# Shot-to-thermal noise crossover in weak inversion

**Result.** Take a long n-channel silicon-on-insulator (SOI) transistor in weak inversion whose current is carried by diffusion. With saturated current $I_{sat}$, drain-source voltage $V_d\ge 0$ and temperature $T$,

$$I_d=I_{sat}\left(1-e^{-u}\right),\qquad S=2qI_{sat}\left(1+e^{-u}\right),\qquad u=\frac{qV_d}{kT}.$$

Here $S$ is the white level of the drain-current noise. It equals $4kTg_d$ at $V_d=0$, where $g_d=dI_d/dV_d$, and it tends to $2qI_d$ at large $V_d$. Below, the result is derived twice: first by counting electrons that cross the channel, then by adding up local fluctuations of the diffusion current.

## Conventions and model

The elementary charge $q$ is positive, and $k$ is Boltzmann's constant. Current is positive into the drain terminal, so an electron that travels from source to drain contributes $+q$ to the charge counted there.

Spectral densities are one-sided, with $f\ge 0$. For a current fluctuation $\delta I$ with autocorrelation $C(t)=\langle\delta I(t_0)\,\delta I(t_0+t)\rangle$,

$$S(f)=2\int_{-\infty}^{\infty}C(t)\cos(2\pi ft)\,dt .$$

In this convention a conductance $G$ in equilibrium has $S=4kTG$.

The model has these premises:

1. The channel runs from $x=0$ (source) to $x=L$ (drain). The gates hold its band edge flat along $x$ and independent of $V_d$, so electrons move by diffusion with one constant coefficient $D$.
2. Electrons are independent of each other and non-degenerate. None are created, lost or trapped in the channel.
3. Each end of the channel is in equilibrium with its contact, and the terminal voltages are fixed.

Let $n(x)$ be the mean number of electrons per unit length. For non-degenerate electrons, $n$ is proportional to $\exp[(E_F-E_c)/kT]$, with $E_F$ the Fermi level and $E_c$ the band edge. The drain Fermi level lies $qV_d$ below that of the source, while $E_c$ is the same at both ends. Therefore

$$n(0)=n_0,\qquad n(L)=n_L=n_0e^{-u}.$$

"White level" means the zero-frequency limit $S(0)$. A density disturbance that vanishes at both ends is a sum of modes $\sin(m\pi x/L)$ with $m=1,2,\dots$. The diffusion equation makes mode $m$ decay at the rate $D(m\pi/L)^2$. The slowest rate is $\pi^2D/L^2$, so the results below are for

$$f\ll f_D=\frac{\pi D}{2L^2}.$$

## Route 1: count the crossings

### Step 1: turn noise into a counting problem

Let $Q_\theta$ be the charge that enters the drain terminal during a time window $\theta$. Its variance is a double time integral of $C$, which reduces to

$$\mathrm{Var}\,Q_\theta=\int_{-\theta}^{\theta}(\theta-|t|)\,C(t)\,dt .$$

When $C(t)$ and $|t|C(t)$ are integrable, division by $\theta$ and the limit of a long window leave the integral of $C$. Hence

$$S(0)=2\lim_{\theta\to\infty}\frac{\mathrm{Var}\,Q_\theta}{\theta}.$$

### Step 2: describe diffusion as hops

Divide the channel into $M$ steps of length $a=L/M$. Sites $1$ to $M-1$ are in the channel; sites $0$ and $M$ belong to the source and the drain. An electron in the channel hops to the left at rate $\nu$ and to the right at rate $\nu$. Its mean-square displacement grows as $2\nu a^2t$. Diffusion requires $2Dt$, so $D=\nu a^2$.

The source injects electrons onto site $1$ as a Poisson process. To fix its rate, consider $V_d=0$, where every channel site holds $n_0a$ electrons on average. Electrons then hop from site $1$ into the source at the rate $\nu n_0a$, and equilibrium demands the same rate in the other direction. The source injection rate is therefore $\nu n_0a$. The same argument at the drain gives $\nu n_La$. An electron that reaches either contact is absorbed there.

### Step 3: find the chance of a full crossing

Let $p_j$ be the probability that an electron on site $j$ reaches the drain before the source. Its next hop goes left or right with equal probability, so

$$p_j=\tfrac12\left(p_{j-1}+p_{j+1}\right),\qquad p_0=0,\quad p_M=1 .$$

The first equation says that $p_j$ is linear in $j$, and the end values give $p_j=j/M$. An electron injected by the source starts on site $1$ and crosses with probability $1/M$. By mirror symmetry, an electron injected by the drain reaches the source with the same probability.

The rates of complete crossings are

$$\Gamma_+=\frac{\nu n_0a}{M}=\frac{\nu a^2n_0}{L}=\frac{Dn_0}{L},\qquad
\Gamma_-=\frac{Dn_L}{L}=\Gamma_+e^{-u}.$$

The hop length has dropped out.

### Step 4: find the statistics of the crossings

Each injected electron crosses or returns independently of the others. Selecting members of a Poisson process independently leaves a Poisson process, and so does delaying each member by an independent random transit time. In the steady state, the arrivals from source to drain and those from drain to source are thus two independent Poisson processes with rates $\Gamma_+$ and $\Gamma_-$.

Let $N_+$ and $N_-$ be the numbers of these arrivals in the window. Then

$$Q_\theta=q(N_+-N_-)+R_\theta .$$

The remainder $R_\theta$ comes from electrons that are inside the channel when the window opens or closes, including the charge they induce on the drain. Each contributes an amount of order $q$ at most, and their number has a finite variance that does not grow with $\theta$. The variance of $R_\theta$ thus stays bounded. Its covariance with $N_+-N_-$ grows no faster than $\sqrt\theta$, by the Cauchy-Schwarz inequality. Both vanish after division by $\theta$.

An electron that returns to the contact it came from adds no net charge, so the failed attempts drop out of the white level.

### Step 5: collect the mean and the variance

The mean current is

$$I_d=q(\Gamma_+-\Gamma_-)=I_{sat}(1-e^{-u}),\qquad I_{sat}=q\Gamma_+=\frac{qDn_0}{L}.$$

A Poisson count has a variance equal to its mean, and variances of independent counts add even when the counts are subtracted. Thus $\mathrm{Var}(N_+-N_-)=(\Gamma_++\Gamma_-)\theta$, and Step 1 gives

$$S=2q^2(\Gamma_++\Gamma_-)=2qI_{sat}(1+e^{-u}).$$

The two opposing streams subtract in the current and add in the noise.

## Route 2: add up local diffusion noise

### Step 1: obtain the mean current from the density profile

Let $J(x,t)$ be the electron flux towards the drain, in electrons per unit time. Write it as a diffusion term plus a random source $\xi$ of zero mean:

$$J=-D\frac{\partial n_t}{\partial x}+\xi(x,t),\qquad \frac{\partial n_t}{\partial t}=-\frac{\partial J}{\partial x},$$

where $n_t(x,t)=n(x)+\delta n(x,t)$ is the instantaneous density. In the steady state the mean flux is the same at each $x$, so the mean density is linear:

$$n(x)=n_0-(n_0-n_L)\frac{x}{L}.$$

The mean current follows as $I_d=qD(n_0-n_L)/L=I_{sat}(1-e^{-u})$, with $I_{sat}=qDn_0/L$.

### Step 2: find the strength of the local source

Follow the velocity $v(t)$ of one electron along $x$, with autocorrelation $C_v(t)$. Its mean-square displacement after time $t$ is

$$\langle\Delta x^2\rangle=2\int_0^t(t-s)\,C_v(s)\,ds .$$

For times long compared with the velocity memory this becomes $2t\int_0^\infty C_v\,ds$. Comparison with $2Dt$ gives $D=\int_0^\infty C_v\,ds$. The one-sided velocity noise at low frequency is therefore

$$S_v(0)=4\int_0^\infty C_v(s)\,ds=4D .$$

Now take a segment of length $\Delta x$, much longer than the mean free path and much shorter than $L$. It holds $n\Delta x$ electrons on average. The random flux averaged over the segment is the sum of their velocity fluctuations divided by $\Delta x$. The electrons are independent, so their spectra add:

$$S_{\bar\xi}=\frac{1}{\Delta x^2}\,(n\Delta x)\,4D=\frac{4Dn}{\Delta x}.$$

Different segments have uncorrelated sources, because an electron loses its velocity memory before it moves from one segment into the next. In the continuum this reads

$$S_\xi(x,x')=4Dn(x)\,\delta(x-x').$$

### Step 3: carry the local source to the terminals

At low frequency charge storage drops out: the number of electrons in any part of the channel has a bounded variance, so its rate of change, averaged over a long window, tends to zero. The flux fluctuation $\delta J$ is then the same at each $x$. Integrate the flux equation over the channel:

$$L\,\delta J=-D\left[\delta n(L)-\delta n(0)\right]+\int_0^L\xi\,dx .$$

The contacts hold the density at both ends, so $\delta n(0)=\delta n(L)=0$ and

$$\delta J=\frac1L\int_0^L\xi(x,t)\,dx .$$

Each local source reaches the drain terminal with the same weight $1/L$ per unit length.

### Step 4: integrate along the channel

With $\delta I=q\,\delta J$ and uncorrelated sources,

$$S=\frac{q^2}{L^2}\int_0^L4Dn(x)\,dx .$$

The linear profile has the integral $L(n_0+n_L)/2$. Therefore

$$S=\frac{2q^2D(n_0+n_L)}{L}=2qI_{sat}(1+e^{-u}),$$

in agreement with Route 1. The current measures the difference of the end densities, and the noise measures their sum.

## What each route assumes

Both routes use the three premises of the model and the condition $f\ll f_D$. The factor $e^{-u}$ comes from premises 1 and 3 together with non-degenerate statistics.

| | Route 1: counting | Route 2: local sources |
|---|---|---|
| Motion | Memoryless hops with equal rates to both sides | Velocity with a short memory; mean free path much shorter than $L$ |
| Contacts | Inject as Poisson processes and absorb each arriving electron | Hold the end densities fixed, without fluctuations |
| Origin of the noise | Random number of complete crossings | Velocity fluctuations of local-equilibrium strength at each $x$ |
| Not used | Density profile and local noise strength | Crossing probability and Poisson statistics of arrivals |
| What it yields | The long-time count as a difference of two Poisson numbers | The mean and the spectral density |

Step 5 of Route 1 needs two independent Poisson streams and their rates, but not the way in which the rates were found. Step 4 of Route 2 shows where along the channel the noise arises: the contribution per unit length is proportional to $n(x)$, so for $V_d>0$ the source half supplies more than the drain half.

## Where the crossover lies

Differentiating the current gives

$$g_d=\frac{dI_d}{dV_d}=\frac{qI_{sat}}{kT}e^{-u},\qquad 4kTg_d=4qI_{sat}e^{-u}.$$

Add $2qI_d=2qI_{sat}(1-e^{-u})$, and the sum is the full noise:

$$S=2qI_d+4kTg_d .$$

In this identity $g_d$ is taken at the operating voltage, not at zero bias. At $V_d=0$ the first term vanishes and $S=4kTg_d=4qI_{sat}$. For $u\gg1$ the second term vanishes and $S\to2qI_d=2qI_{sat}$. The noise thus falls by a factor of two between these limits while the current rises from zero to $I_{sat}$.

Define the crossover voltage $V_\times$ as the voltage at which the two terms are equal. The condition $1-e^{-u}=2e^{-u}$ gives $e^{-u}=1/3$, so

$$V_\times=\frac{kT}{q}\ln3 .$$

The ratio of the noise to the shot-noise value is

$$\frac{S}{2qI_d}=\frac{1+e^{-u}}{1-e^{-u}}=\coth\frac{qV_d}{2kT}.$$

It contains no transistor parameter. At the crossover it equals 2.

The full noise $S$ is compared with its two terms, $2qI_d$ and $4kTg_d$, all divided by $2qI_{sat}$ and plotted against $u$. The thermal term is the larger one below $u=\ln3$ and the shot term above it, while their sum falls smoothly from 2 towards 1.

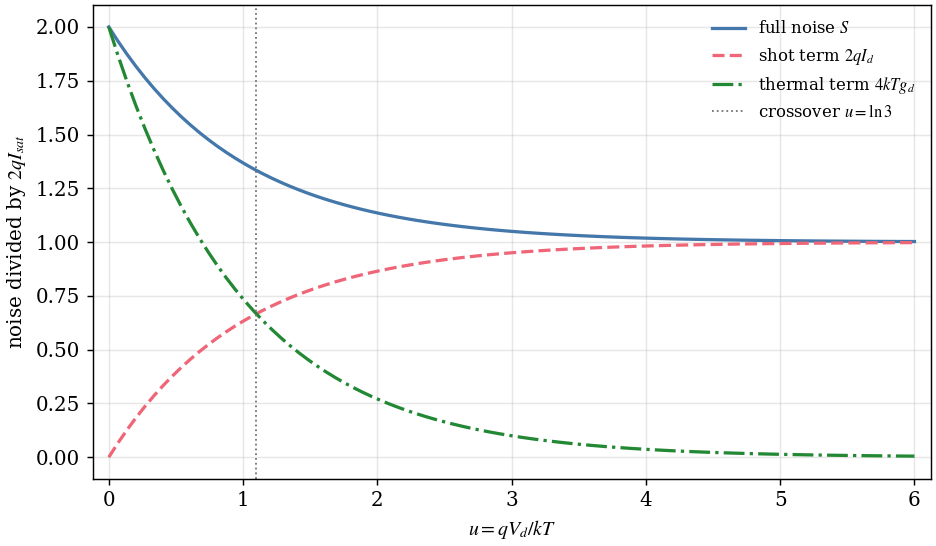

## Model SOI transistor at 77 K

At 77 K the thermal voltage $kT/q$ is 6.64 mV, and the crossover voltage is 7.29 mV. An operating voltage of 10 mV has $u=$ 1.51. It lies above the crossover, so the shot term is the larger one.

For absolute values, take a model channel with an assumed diffusion coefficient of 10 cm²/s, an assumed length of 1 µm and an assumed source-end line density of 10⁵ electrons per cm. The model then gives:

| Quantity | Value at 10 mV |
|---|---|
| $I_{sat}$ | 1.60 nA |
| $I_d$ | 1.25 nA |
| $g_d$ | 53.5 nA/V |
| $2qI_d$ | 4.00 × 10⁻²⁸ A²/Hz |
| $4kTg_d$ | 2.27 × 10⁻²⁸ A²/Hz |
| $S$ | 6.27 × 10⁻²⁸ A²/Hz |
| $S/(2qI_d)$ | 1.57 |
| $f_D$ | 1.57 GHz |

A calculation that kept $2qI_d$ alone would miss 36.3 % of the noise power at this voltage. One that used the zero-bias level $4qI_{sat}$ would give 1.64 times the noise of the model.

The normalised quantities depend on $V_d$ and $T$ alone:

| $V_d$ (mV) | $I_d/I_{sat}$ | $S/(2qI_{sat})$ | $S/(2qI_d)$ |
|---|---|---|---|
| 2 | 0.2602 | 1.740 | 6.686 |
| 5 | 0.5293 | 1.471 | 2.779 |
| 20 | 0.9509 | 1.049 | 1.103 |
| 40 | 0.9976 | 1.002 | 1.005 |

## Extract the two streams and the temperature

Write $I_+=q\Gamma_+$ and $I_-=q\Gamma_-$ for the opposing currents. Since $I_d=I_+-I_-$ and $S/(2q)=I_++I_-$,

$$I_+=\frac12\left(\frac{S}{2q}+I_d\right),\qquad I_-=\frac12\left(\frac{S}{2q}-I_d\right).$$

The first is $I_{sat}$. The ratio $I_+/I_-=e^u$ gives the temperature of the channel:

$$T=\frac{qV_d}{k\ln(I_+/I_-)}.$$

To see how an error in $S$ enters, hold $I_d$ and $V_d$ fixed and set $s=S/(2qI_d)$. Then $u=\ln[(s+1)/(s-1)]$ and $du/ds=-2/(s^2-1)$. With $s=\coth(u/2)$ and $T\propto1/u$,

$$\frac{\delta T}{T}=\frac{2s}{u(s^2-1)}\frac{\delta S}{S}=\frac{\sinh u}{u}\,\frac{\delta S}{S}.$$

The factor $\sinh u/u=1+u^2/6+\dots$ has positive coefficients throughout, so it grows with $V_d$. A given relative error in $S$ does least harm to $T$ at small $u$.

**Exercise.** A made-up reading at 10 mV gives $I_d=$ 1.25 nA and a white level of 6.4 × 10⁻²⁸ A²/Hz, with an uncertainty of 3 % in $S$. The current and the voltage are taken as exact. Find $I_{sat}$ and $T$, and decide whether the channel is shown to be warmer than the stage at 77 K.

**Solution.** The sum of the streams is $S/(2q)=$ 2.00 nA. The separate streams are $I_+=I_{sat}=$ 1.62 nA and $I_-=$ 0.374 nA. Their ratio gives $u=$ 1.47 and $T=$ 79.0 K. The error factor is 1.40, so the temperature uncertainty is 3.3 K. The inferred excess over the stage temperature is 2.0 K, which is smaller than this uncertainty. The reading does not establish that the channel is warmer than the stage.